# Thermal position error of a clocked domain-wall shift register: limits and scaling

## 1. Model

SI units. $\gamma>0$ is the gyromagnetic ratio, $\gamma_0=\mu_0\gamma$, $\alpha$ the Gilbert damping and $T$ the temperature. Premises:

1. The track runs along $x$, with cross-section $S$ and magnetisation $M_s$. The polar angle $\theta$ is measured from the easy axis.
2. The wall is rigid: $\theta=2\arctan e^{(x-q)/\Delta}$, with position $q$, fixed width $\Delta$ and uniform azimuth $\varphi$. A transverse anisotropy adds the energy density $\tfrac12\mu_0M_sH_K\sin^2\theta\sin^2\varphi$.
3. A clock pulse is a constant field $H>0$ along $\theta=0$, of length $\tau$. The site potential, of pitch $a$, is off during the pulse.
4. The wall starts at a site centre, with $\varphi$ in thermal equilibrium about zero. After the pulse it is captured by the site nearest to $q(\tau)$.

The profile gives $\partial_x\theta=\sin\theta/\Delta$ and $\int\sin^2\theta\,dx=2\Delta$. The wall energy is therefore

$$U=-2\mu_0M_sSHq+E_K\sin^2\varphi,\qquad E_K=\mu_0M_sH_KS\Delta .$$

With $\mathcal E$ the energy per unit cross-section, the Gilbert equation reads

$$\dot\theta+\alpha\sin\theta\,\dot\varphi=-\frac{\gamma_0}{\mu_0M_s\sin\theta}\frac{\delta\mathcal E}{\delta\varphi},\qquad \sin\theta\,\dot\varphi-\alpha\dot\theta=\frac{\gamma_0}{\mu_0M_s}\frac{\delta\mathcal E}{\delta\theta}.$$

Multiply by $\sin\theta$, integrate over $x$, and add a thermal force $f$ and torque $g$. With $G=2\mu_0M_sS/\gamma_0$ and $\omega=\gamma_0H_K$,

$$\frac{\alpha\dot q}{\Delta}+\dot\varphi=\gamma_0H+\frac fG,\qquad \frac{\dot q}{\Delta}-\alpha\dot\varphi=\frac\omega2\sin2\varphi-\frac{g}{G\Delta}.\tag{1}$$

The friction coefficients of $q$ and $\varphi$ are $\alpha G/\Delta$ and $\alpha G\Delta$. By the classical fluctuation–dissipation theorem, $f$ and $g$ are independent Gaussian white noises, each with correlator $2k_BT\,\delta(t-t')$ times its friction coefficient.

## 2. Diffusivity

Define $X=q+\Delta\varphi/\alpha$. The first of equations (1) becomes $\dot X=v+\Delta f/(\alpha G)$. So $X$ is a Brownian motion with drift and diffusivity

$$v=\frac{\gamma_0\Delta H}{\alpha},\qquad D_w=\frac{k_BT\Delta}{\alpha G}=\frac{\gamma_0\Delta k_BT}{2\alpha\mu_0M_sS}.\tag{2}$$

Eliminating $\dot q$ from (1) leaves

$$(1+\alpha^2)\dot\varphi=\frac{\alpha\omega}{2}(h-\sin2\varphi)+\frac fG+\frac{\alpha g}{G\Delta},\tag{3}$$

where $h=H/H_W$ and $H_W=\alpha H_K/2$ is the Walker field. For $h<1$ there is a stable angle, $\sin2\varphi=h$: this is steady viscous flow. While $\varphi$ stays in that well, $q-X$ is bounded, and $q$ has the long-time drift and diffusivity (2).

## 3. Step error

The *linear model* replaces $\sin2\varphi$ by $2\varphi$. Define

$$\epsilon=\frac{k_BT}{2E_K},\qquad t_c=\frac1{\alpha\omega},\qquad \tau_m=(1+\alpha^2)t_c,\qquad b=1-e^{-\tau/\tau_m}.$$

Equation (3) is then an Ornstein–Uhlenbeck process with relaxation time $\tau_m$ and variance $\epsilon$. Its mean reaches $hb/2$ at the end of the pulse. The premises of the linear model are thus $\epsilon\ll1$ and $hb\ll1$.

The increments over one pulse obey

$$\operatorname{Var}\delta X=2D_w\tau,\qquad \operatorname{Var}\delta\varphi=2\epsilon b,\qquad \operatorname{Cov}(\delta X,\delta\varphi)=\frac{2\epsilon\Delta b}{\alpha}.$$

The covariance comes from the shared force $f$, weighted by the decay of $\varphi$. Insert these in $\delta q=\delta X-\Delta\,\delta\varphi/\alpha$ and use $\epsilon\Delta^2/\alpha^2=D_wt_c$. The mean and the variance $\sigma^2$ contain the same effective time:

$$\langle\delta q\rangle=v\tau_e,\qquad \sigma^2=2D_w\tau_e,\qquad \tau_e=\tau-t_cb.\tag{4}$$

Aiming at the next site centre means $v\tau_e=a$. The step fails if the Gaussian variable $\delta q$ misses $a$ by more than $a/2$. The two tails add to

$$P=\operatorname{erfc}z,\qquad z=\frac{a}{2\sqrt2\,\sigma}=\frac{a}{4\sqrt{D_w\tau_e}}.\tag{5}$$

For $\tau\gg t_c$, $\tau_e\to\tau$, which gives the viscous formula

$$P_0=\operatorname{erfc}z_0,\qquad z_0=\frac{a}{4\sqrt{D_w\tau}}.\tag{6}$$

Since $\tau_e<\tau$, $P_0$ is an upper bound on $P$.

The mean work of the field per step is $W=2\mu_0M_sSHa$. Equation (2) gives $av/D_w=W/k_BT$, and hence

$$z^2=\frac{W}{16k_BT}.\tag{7}$$

Within the linear model, the error fixes the work per step, whatever the damping and the pulse length.

## 4. Dimensional analysis

Once the aim has fixed $H$, seven quantities remain: $\Delta,\omega,E_K,k_BT,\alpha,a,\tau$. They involve three dimensions (length, time, energy), so there are four groups:

$$\alpha,\qquad \epsilon,\qquad \lambda=\frac{\alpha a}{\Delta},\qquad s=\alpha\omega\tau .$$

In these terms

$$u\equiv\frac{\tau_e}{t_c}=s-1+e^{-s/(1+\alpha^2)},\qquad h=\frac{2\lambda}{u},\qquad z^2=\frac{\lambda^2}{16\epsilon u}=\frac{\lambda h}{32\epsilon}.\tag{8}$$

For $s\gg1$ the four groups collapse into one:

$$z_0^2=\frac{\tau_d}{\tau}\propto\frac{\alpha M_sSa^2}{\Delta T\tau},\qquad \tau_d=\frac{a^2}{16D_w}.$$

$H_K$ has dropped out of $z_0$. It still sets $t_c$ and $H_W$.

## 5. Temperature, cross-section and pitch

At fixed $\tau$, the parameters $T$, $S$ and $a$ enter (5) through $z^2\propto Sa^2/T$. Integrate the Gaussian term by term for small $z$, and by parts for large $z$:

$$P=1-\frac{2z}{\sqrt\pi}\Big(1-\frac{z^2}{3}+\dots\Big),\qquad P=\frac{e^{-z^2}}{\sqrt\pi\,z}\Big(1-\frac1{2z^2}+\dots\Big).\tag{9}$$

- The crossover is $z=1$, or $\tau_e=\tau_d$. From a design with given $z$, it is reached at cross-section $S/z^2$ or at pitch $a/z$.
- Hot, thin or dense track ($z\ll1$): the success probability $1-P$ scales as $a\sqrt{S/T}$.
- Cold, thick or sparse track ($z\gg1$): with the material parameters fixed, $\partial\ln P/\partial\ln T=-\partial\ln P/\partial\ln S\simeq z^2+\tfrac12$.

For a target error $P_*=\operatorname{erfc}z_*$, put $L=\ln(1/P_*)\gg1$. One iteration of (9) gives $z_*^2\simeq L-\tfrac12\ln(\pi L)$. In the linear model the target requires

$$\tau_e\le\tau_d/z_*^2,\qquad W\ge16z_*^2k_BT .$$

By premise 4, successive steps are independent. At least one of $N$ steps fails with probability $1-(1-P)^N=NP[1-\tfrac12(N-1)P+\dots]$. For $P\ll1$ this crosses over to saturation at $N=1/P$.

## 6. Pulse length

For $\tau\ll\tau_m$, expand (4):

$$\tau_e=\frac1{1+\alpha^2}\Big(\alpha^2\tau+\frac{\tau^2}{2\tau_m}-\frac{\tau^3}{6\tau_m^2}+\dots\Big).$$

Define $D_0=\alpha^2D_w/(1+\alpha^2)$ and the thermal speed $v_T=\sqrt\epsilon\,\omega\Delta/(1+\alpha^2)$. For $\alpha\ll1$ the spread has three regimes.

| Regime | Range | $\sigma^2$ with leading corrections |
|---|---|---|
| Free-angle diffusion | $\tau\ll\tau_1$ | $2D_0\tau\,(1+\tau/\tau_1)$ |
| Ballistic | $\tau_1\ll\tau\ll\tau_m$ | $v_T^2\tau^2\,[1+\tau_1/\tau-\tau/(3\tau_m)]$ |
| Viscous | $\tau\gg\tau_m$ | $2D_w\tau\,(1-t_c/\tau)$ |

Equating neighbouring leading terms locates the crossovers:

$$\tau_1=2\alpha^2\tau_m,\qquad \tau_2=2(1+\alpha^2)\tau_m .$$

The error has a further crossover. In the viscous regime $z^2\simeq z_0^2(1+t_c/\tau)$. For $z_0\gg1$, equation (9) then gives

$$\ln\frac{P}{P_0}\simeq-\frac{z_0^2t_c}{\tau}=-\Big(\frac{\tau_3}{\tau}\Big)^2,\qquad \tau_3=\sqrt{\tau_dt_c}=\frac{a}{4\sqrt\epsilon\,\omega\Delta}.\tag{10}$$

So $\tau\gg\tau_m$ makes the *exponent* of (6) accurate, while a small relative error in $P$ itself also needs $\tau\gg\tau_3$. The time $\tau_3$ is independent of $\alpha$.

## 7. Damping

Hold $w=\omega\tau$ fixed. Then $\sigma^2=2\epsilon\Delta^2u/\alpha^2$, with $s=\alpha w$ in (8).

**Small damping.** The expansion $u=\tfrac12\alpha^2w^2+\alpha^3(w-w^3/6)+\dots$ gives

$$\sigma^2=\epsilon\Delta^2w^2\Big[1-\alpha\Big(\frac w3-\frac2w\Big)+\dots\Big].$$

The spread stays finite as $\alpha\to0$, although $D_w$ diverges. The final mean angle tends to $2a/(\Delta w)$, which the linear model requires to be small.

**Large damping.** For $\alpha w\gg1$, write

$$\sigma^2=\frac{2\epsilon\Delta^2w}{\alpha}\Big(1-\frac{b}{\alpha w}\Big).$$

The relative correction is $-1/(\alpha w)$ while $\tau\gg\tau_m$, and $-1/\alpha^2$ for $\alpha\gg\max(1,w)$.

For $w\gg1$ the two leading terms meet at $\alpha_\times=2/w$. Well above it $z^2\propto\alpha$, and by (7) the work per step grows in the same proportion.

## 8. Drive

Keep the sine in (3) and put $c=\sqrt{1-h^2}$. Assume $h<1$, weak noise and $c\tau\gg\tau_m$.

The angle settles at $\tfrac12\arcsin h$, with relaxation time $\tau_m/c$. Its final variance is $\epsilon/c$, and its covariance with $\delta X$ is $2\epsilon\Delta/(\alpha c)$. The initial angle has variance $\epsilon$ and is uncorrelated with both. To lowest order in $\epsilon$,

$$\langle\delta q\rangle=v\Big(\tau-t_c\frac{\arcsin h}{h}\Big),\qquad \sigma^2=2D_w\Big[\tau-\frac{t_c}{2}\Big(\frac3c-1\Big)\Big].\tag{11}$$

The drive changes the time offsets and leaves $D_w$ unchanged. For small $h$ the offsets are $t_c(1+h^2/6)$ and $t_c(1+3h^2/4)$.

**Phase slips.** Equation (3) is overdamped motion at temperature $T$ in the potential $E_K(\sin^2\varphi-h\varphi)$. The forward barrier is

$$B=E_K\,(c-h\arccos h).$$

For $h\ll1$, $B\simeq E_K(1-\pi h/2)$. For $h\to1$, $B\simeq\tfrac{2\sqrt2}{3}E_K(1-h)^{3/2}$.

For $B\gg k_BT$, Kramers' formula gives the slip rate $c\,e^{-B/k_BT}/(2\pi\tau_m)$. A slip raises $\varphi$ by $\pi$ and leaves $q$ a further $\pi\Delta/\alpha$ behind $X$.

The slip exponent $B/k_BT$ exceeds the linear-model exponent $z^2$ for $h<h_\times$, where

$$\sqrt{1-h_\times^2}-h_\times\arccos h_\times=\lambda h_\times/16 .$$

Both $T$ and $S$ cancel from this crossover.

**Drive at the target.** In the linear model, (8) gives $z=z_*$ at the drive

$$h=\frac{\alpha_*}{\alpha},\qquad \alpha_*=32\,\epsilon z_*^2\,\Delta/a .$$

This drive is small compared with the Walker field when $\alpha\gg\alpha_*$.

## 9. Imperfect aim and start

**Aim.** In the linear model, a relative field error $\eta$ moves the mean to $a(1+\eta)$:

$$P_\eta=\tfrac12\operatorname{erfc}[z(1-2\eta)]+\tfrac12\operatorname{erfc}[z(1+2\eta)].$$

For $z\gg1$ and $|\eta|z\ll1$, equation (9) gives $P_\eta/P\simeq\cosh(4\eta z^2)$. The crossover is $\eta_\times=1/(4z^2)$. Well below it the ratio is $1+8\eta^2z^4$. Well above it one tail dominates, and the ratio is $\tfrac12e^{4|\eta|z^2}$.

**Start.** Let the wall start in equilibrium in a harmonic site of stiffness $\kappa$. The independent variance $k_BT/\kappa$ adds to (4), so

$$z^2\to\frac{\tau_d}{\tau_e+\tau_0},\qquad \tau_0=\frac{k_BT}{2\kappa D_w}.$$

For $\tau_e\gg\tau_0$, $z^2$ is multiplied by $1-\tau_0/\tau_e$. For $\tau_e\ll\tau_0$ it saturates as $(\kappa a^2/8k_BT)(1-\tau_e/\tau_0)$.

## 10. Numbers for a model garnet track

The track parameters are all assumed, and the results are the model's:

- $M_s$ = 10⁵ A/m, $H_K$ = 5 × 10⁴ A/m, $\alpha$ = 0.005, $\Delta$ = 20 nm;
- $\gamma=g_L\mu_B/\hbar$ with $g_L$ = 2;
- width 500 nm, thickness 40 nm, pitch $a$ = 5000 nm.

At $T$ = 300 K these give $D_w$ = 7.28 × 10⁻⁷ m²/s, $\epsilon$ = 8.24 × 10⁻⁴, $\lambda$ = 1.25, $H_W$ = 125 A/m and $t_c$ = 18.1 ns.

| Crossover | Time |
|---|---|
| $\tau_1$: free-angle to ballistic | 0.905 ps |
| $\tau_2$: ballistic to viscous | 36.2 ns |
| $\tau_3$: $P$ approaches $P_0$ | 197 ns |
| $\tau_d$: $z_0=1$ | 2140 ns |

Errors of the linear model, with the field aimed anew for each pulse length:

| $\tau$ (ns) | $h$ | $z^2$ | $P$, eq. (5) | $P_0$, eq. (6) |
|---|---|---|---|---|
| 150 | 0.343 | 16.3 | 1.2 × 10⁻⁸ | 8.9 × 10⁻⁸ |
| 200 | 0.249 | 11.8 | 1.2 × 10⁻⁶ | 3.6 × 10⁻⁶ |
| 500 | 0.0939 | 4.45 | 0.0028 | 0.0034 |
| 5000 | 0.00908 | 0.431 | 0.35 | 0.35 |

**The 200 ns pulse.**

- The field is 31.1 A/m, the spread $\sigma$ is 515 nm, and $W/k_BT$ = 189.
- The damping lies above $\alpha_\times$ = 9.05 × 10⁻⁴, and $\tau/\tau_m$ = 11.1. Yet $\tau$ is close to $\tau_3$, and $P/P_0$ = 0.33. The leading term (10) gives 0.38.
- The drive correction in (11) lowers the variance by 0.48%.
- A slip would leave $q$ a further 1.26 × 10⁴ nm behind $X$. Its exponent is $B/k_BT$ = 389, and every row of the table has $h$ below $h_\times$ = 0.83.
- The aim crossover is $\eta_\times$ = 2.1%. A field error of 5% multiplies $P$ by 5.2.
- An assumed site stiffness $\kappa$ = 10⁻⁶ N/m gives $\tau_0$ = 2.84 ns and multiplies $P$ by 1.21.

**A target of $P_*$ = 10⁻⁹.** Here $z_*^2$ = 18.7, so in the linear model each step costs at least 299 $k_BT$. The damping scale is $\alpha_*$ = 0.00197. In the linear model the longest pulse that meets the target is 133 ns, where $h=\alpha_*/\alpha$ = 0.39.

The step error falls steeply once the pulse is shorter than $\tau_d$, and the viscous bound $P_0$, which merges with $P$ for $\tau\gg\tau_3$, overestimates it by a growing factor near and below $\tau_3$. The curves are (5) and (6) for the model track at $T$ = 300 K, $\alpha$ = 0.005 and $a$ = 5000 nm, with the field aimed anew for each pulse length. The linear-model curve crosses the target $P_*$ at 133 ns, near the short-pulse end, where the drive is largest and the linearisation least accurate.

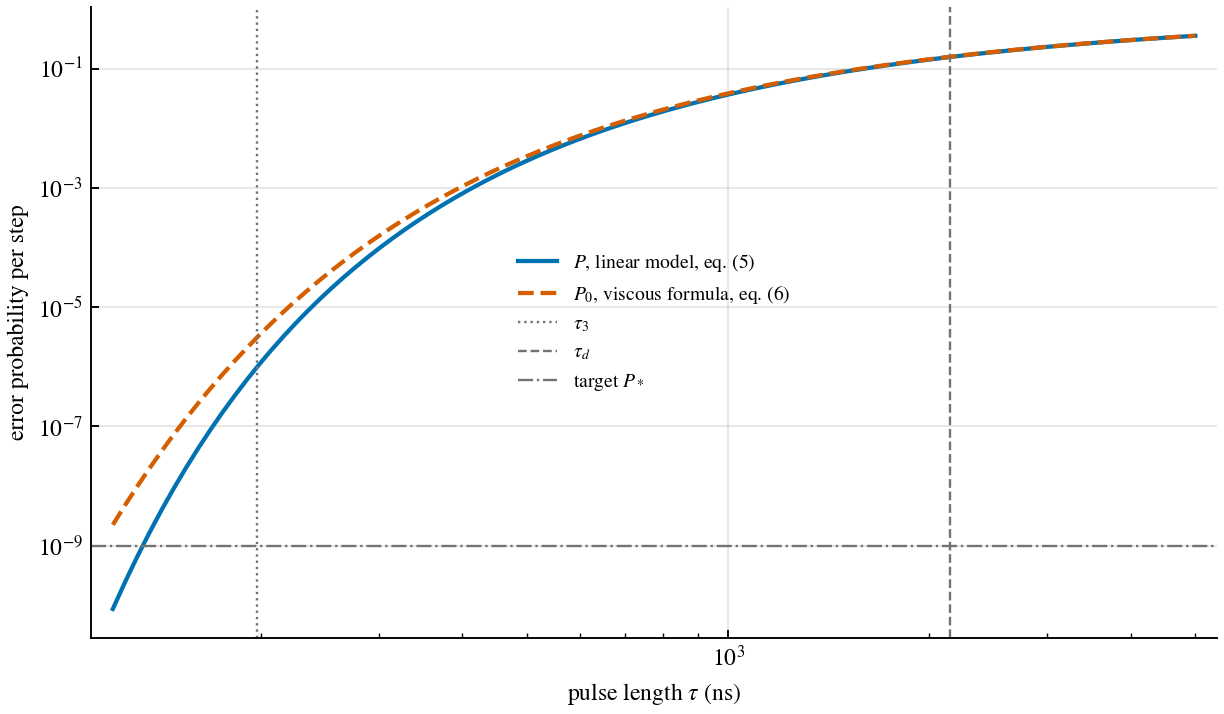

